CARBON REMOVED PER CYCLE FROM THE OXYGEN COVERAGE

Result

A graphite basal surface carries N_O adsorbed oxygen atoms per area at the start of the removal step. All of them leave as CO and CO₂. A fraction φ of the product molecules is CO. The carbon thickness removed in the cycle is

d = N_O / [n_C (2 − φ)]

Symbols and conventions

- N_O: oxygen atoms per area of the flat surface, counted as atoms.
- φ: number of CO molecules divided by the number of CO and CO₂ molecules together, 0 ≤ φ ≤ 1. It is a fraction of molecules, not of oxygen atoms.
- n_C: carbon atoms per volume of graphite.
- d: removed carbon volume per area, with the density n_C. It is an average over the area. A d below one layer spacing stands for a part of a layer's atoms.

Premises common to both routes

(a) No oxygen remains on the surface after the step.
(b) No oxygen leaves in any other form, such as O₂.
(c) No oxygen is supplied during the step.
(d) Carbon leaves in CO and CO₂ alone.

ROUTE 1: BALANCE OF ATOMS OVER THE WHOLE STEP

Method: compare the totals before and after. The order of events does not enter.

Step 1. Let M be the number of product molecules per area. By the definition of φ:

CO molecules per area: φM
CO₂ molecules per area: (1 − φ)M

Step 2. Count oxygen. CO carries one atom, CO₂ carries two. By (a), (b) and (c) the products hold all N_O atoms and no others:

N_O = φM + 2(1 − φ)M = (2 − φ)M

Step 3. Since φ ≤ 1, the factor 2 − φ is at least 1, and division is allowed:

M = N_O / (2 − φ)

Step 4. Count carbon. Each product molecule, of either kind, carries one carbon atom. By (d) the carbon removed per area is M.

Step 5. Convert to thickness. A slab of thickness d holds n_C d carbon atoms per area. Set n_C d = M:

d = N_O / [n_C (2 − φ)]

ROUTE 2: RANDOM SEQUENCE OF DESORPTION EVENTS

Method: follow a finite patch molecule by molecule, find the mean number of events by recursion, then let the patch grow. The total balance of Route 1 is not used.

Model. A patch of area A carries N oxygen atoms, N = N_O A. Molecules leave one at a time. While two or more oxygen atoms remain, the next molecule is CO with probability φ and CO₂ with probability 1 − φ, whatever came before. A single remaining atom leaves as CO.

Step 1. Recursion. Let m_N be the mean number of molecules that leave a patch with N oxygen atoms. The first event counts as one. It leaves N − 1 atoms with probability φ and N − 2 atoms with probability 1 − φ. Hence, for N ≥ 2,

m_N = 1 + φ m_(N−1) + (1 − φ) m_(N−2),  m_0 = 0,  m_1 = 1

Step 2. Linear part. Try m_N = αN. The right side becomes

1 + αN − α[φ + 2(1 − φ)] = αN + 1 − α(2 − φ)

This equals αN if α = 1/(2 − φ).

Step 3. Remainder. Write m_N = N/(2 − φ) + h_N and u = 1 − φ, so that 2 − φ = 1 + u. Then

h_N = φ h_(N−1) + u h_(N−2)

Subtract h_(N−1) on both sides and use φ − 1 = −u:

h_N − h_(N−1) = −u [h_(N−1) − h_(N−2)]

Successive differences form a geometric sequence with ratio −u. The start values are h_0 = 0 and h_1 = 1 − 1/(1 + u) = u/(1 + u). Summing the differences gives, for N ≥ 1,

h_N = [u/(1 + u)] [1 − u + u² − … + (−u)^(N−1)]
    = [u/(1 + u)²] [1 − (−u)^N]

Step 4. Bound. From (1 − u)² ≥ 0 follows u/(1 + u)² ≤ 1/4. With 0 ≤ u ≤ 1 the last bracket lies between 0 and 2. Therefore

0 ≤ h_N ≤ 1/2

The remainder is at most half a molecule, however large the patch.

Step 5. Meaning of φ. In this model φ is a probability per event. The result needs the fraction of CO among all products. Let q_N be the mean number of CO molecules. The first event adds φ on average, so for N ≥ 2

q_N = φ + φ q_(N−1) + (1 − φ) q_(N−2),  q_0 = 0,  q_1 = 1

The linear part is now φN/(2 − φ). The remainder obeys the same equation as h_N. It starts from 0 and 1 − φ/(2 − φ) = 2u/(1 + u), which is twice h_1. Hence

q_N = φN/(2 − φ) + 2h_N

Since h_N is bounded, q_N/m_N → φ as N → ∞. In this limit the probability per event equals the ratio of the mean product numbers.

Step 6. Thickness. Each event removes one carbon atom, so the mean thickness removed from the patch is

d_A = m_N/(n_C A) = N_O/[n_C (2 − φ)] + h_N/(n_C A)

The last term is at most 1/(2 n_C A). At fixed N_O it vanishes as A → ∞:

d = N_O / [n_C (2 − φ)]

WHAT EACH ROUTE ASSUMES

Both: premises (a) to (d), and the density n_C for the conversion to thickness.

Route 1:
- φ is the fraction realised over the whole step.
- φ may drift during the step, since the totals alone enter.
- No statement about mechanism, rates or randomness. The balance holds for a patch of any size.

Route 2:
- The probability of CO is the same at each event while two or more oxygen atoms remain.
- The last single atom leaves as CO.
- The result is a mean, and the patch is large. For N oxygen atoms the relative excess of d_A over d is at most (2 − φ)/(2N). With N = 1000 and the assumed φ = 0.75 this bound is 6.3 × 10⁻⁴.

NUMBERS FOR GRAPHITE

Lattice constants: a = 2.461 Å (compiled value, Wikipedia) and c = 6.7076 Å (compiled value, Lebedeva 2016). The cell of AB graphite spans two layers with two atoms each. Its base area is (√3/2)a² and its volume (√3/2)a²c. Hence

n_C = 4/[(√3/2)a²c] = 8/(√3 a²c) = 1.14 × 10²³ cm⁻³
σ_C = 2/[(√3/2)a²] = 4/(√3 a²) = 3.81 × 10¹⁵ cm⁻²

where σ_C is the number of carbon atoms per area in one layer. The ratio σ_C/n_C = c/2 = s is the layer spacing, s = 0.3354 nm.

Define the coverage θ = N_O/σ_C, oxygen atoms per carbon atom of the top layer. The result becomes

d = θ s/(2 − φ)

The in-plane constant a has dropped out. The removed part of a layer is d/s = θ/(2 − φ).

Case: θ = 0.4 is given, φ = 0.75 is the value assumed above. The outputs belong to this model surface.

N_O = 1.53 × 10¹⁵ cm⁻²
CO leaving: φN_O/(2 − φ) = 9.15 × 10¹⁴ cm⁻²
CO₂ leaving: (1 − φ)N_O/(2 − φ) = 3.05 × 10¹⁴ cm⁻²
Carbon removed: N_O/(2 − φ) = 1.22 × 10¹⁵ cm⁻²
Thickness: d = 0.107 nm
Part of a layer: d/s = 0.320

Limits at the same coverage:

φ = 0 (CO₂ alone): d = θs/2 = 0.0671 nm
φ = 1/2: d = 2θs/3 = 0.0894 nm
φ = 1 (CO alone): d = θs = 0.134 nm

At fixed N_O, d rises with φ, because CO spends one oxygen atom per carbon atom and CO₂ spends two. The full span is a factor of 2.

INVERSION: PRODUCT FRACTION FROM THICKNESS

Solve the result for φ:

φ = 2 − N_O/(n_C d) = 2 − θs/d

The condition 0 ≤ φ ≤ 1 requires

θs/2 ≤ d ≤ θs

A thickness outside this interval contradicts at least one premise or one input value.

Exercise. The coverage is again θ = 0.4, and a made-up reading gives d = 0.09 nm. Find φ.

Solution. The reading lies inside the interval. Then φ = 2 − θs/d = 0.509. Of the oxygen atoms, the part that leaves in CO is φ/(2 − φ) = 0.342. This differs from φ, because each CO₂ molecule takes two atoms.

The removed thickness rises ever more steeply from θs/2 at φ = 0 to θs at φ = 1, and it meets the reading of 0.09 nm at φ = 0.509. The curve shows d = θs/(2 − φ) against φ, with the coverage θ = 0.4 and the layer spacing s = 0.3354 nm held fixed.

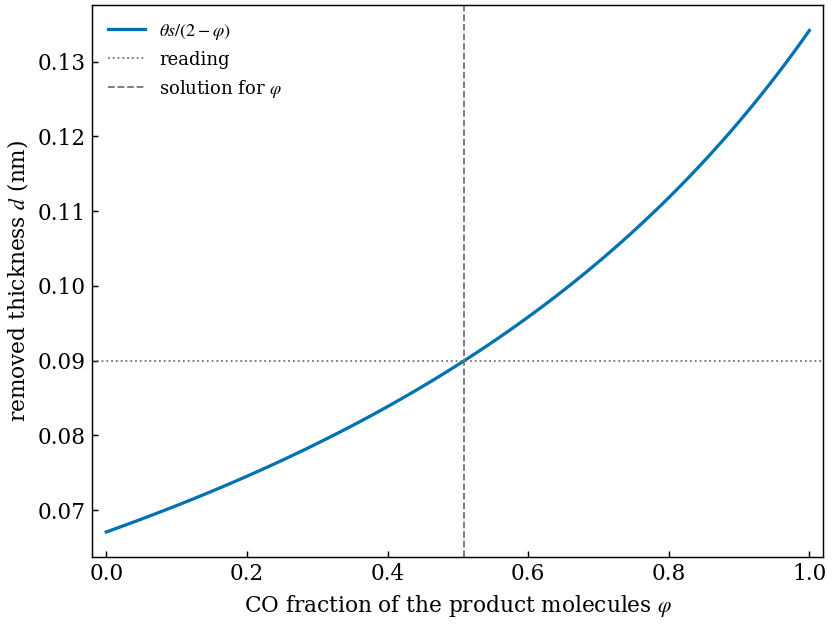

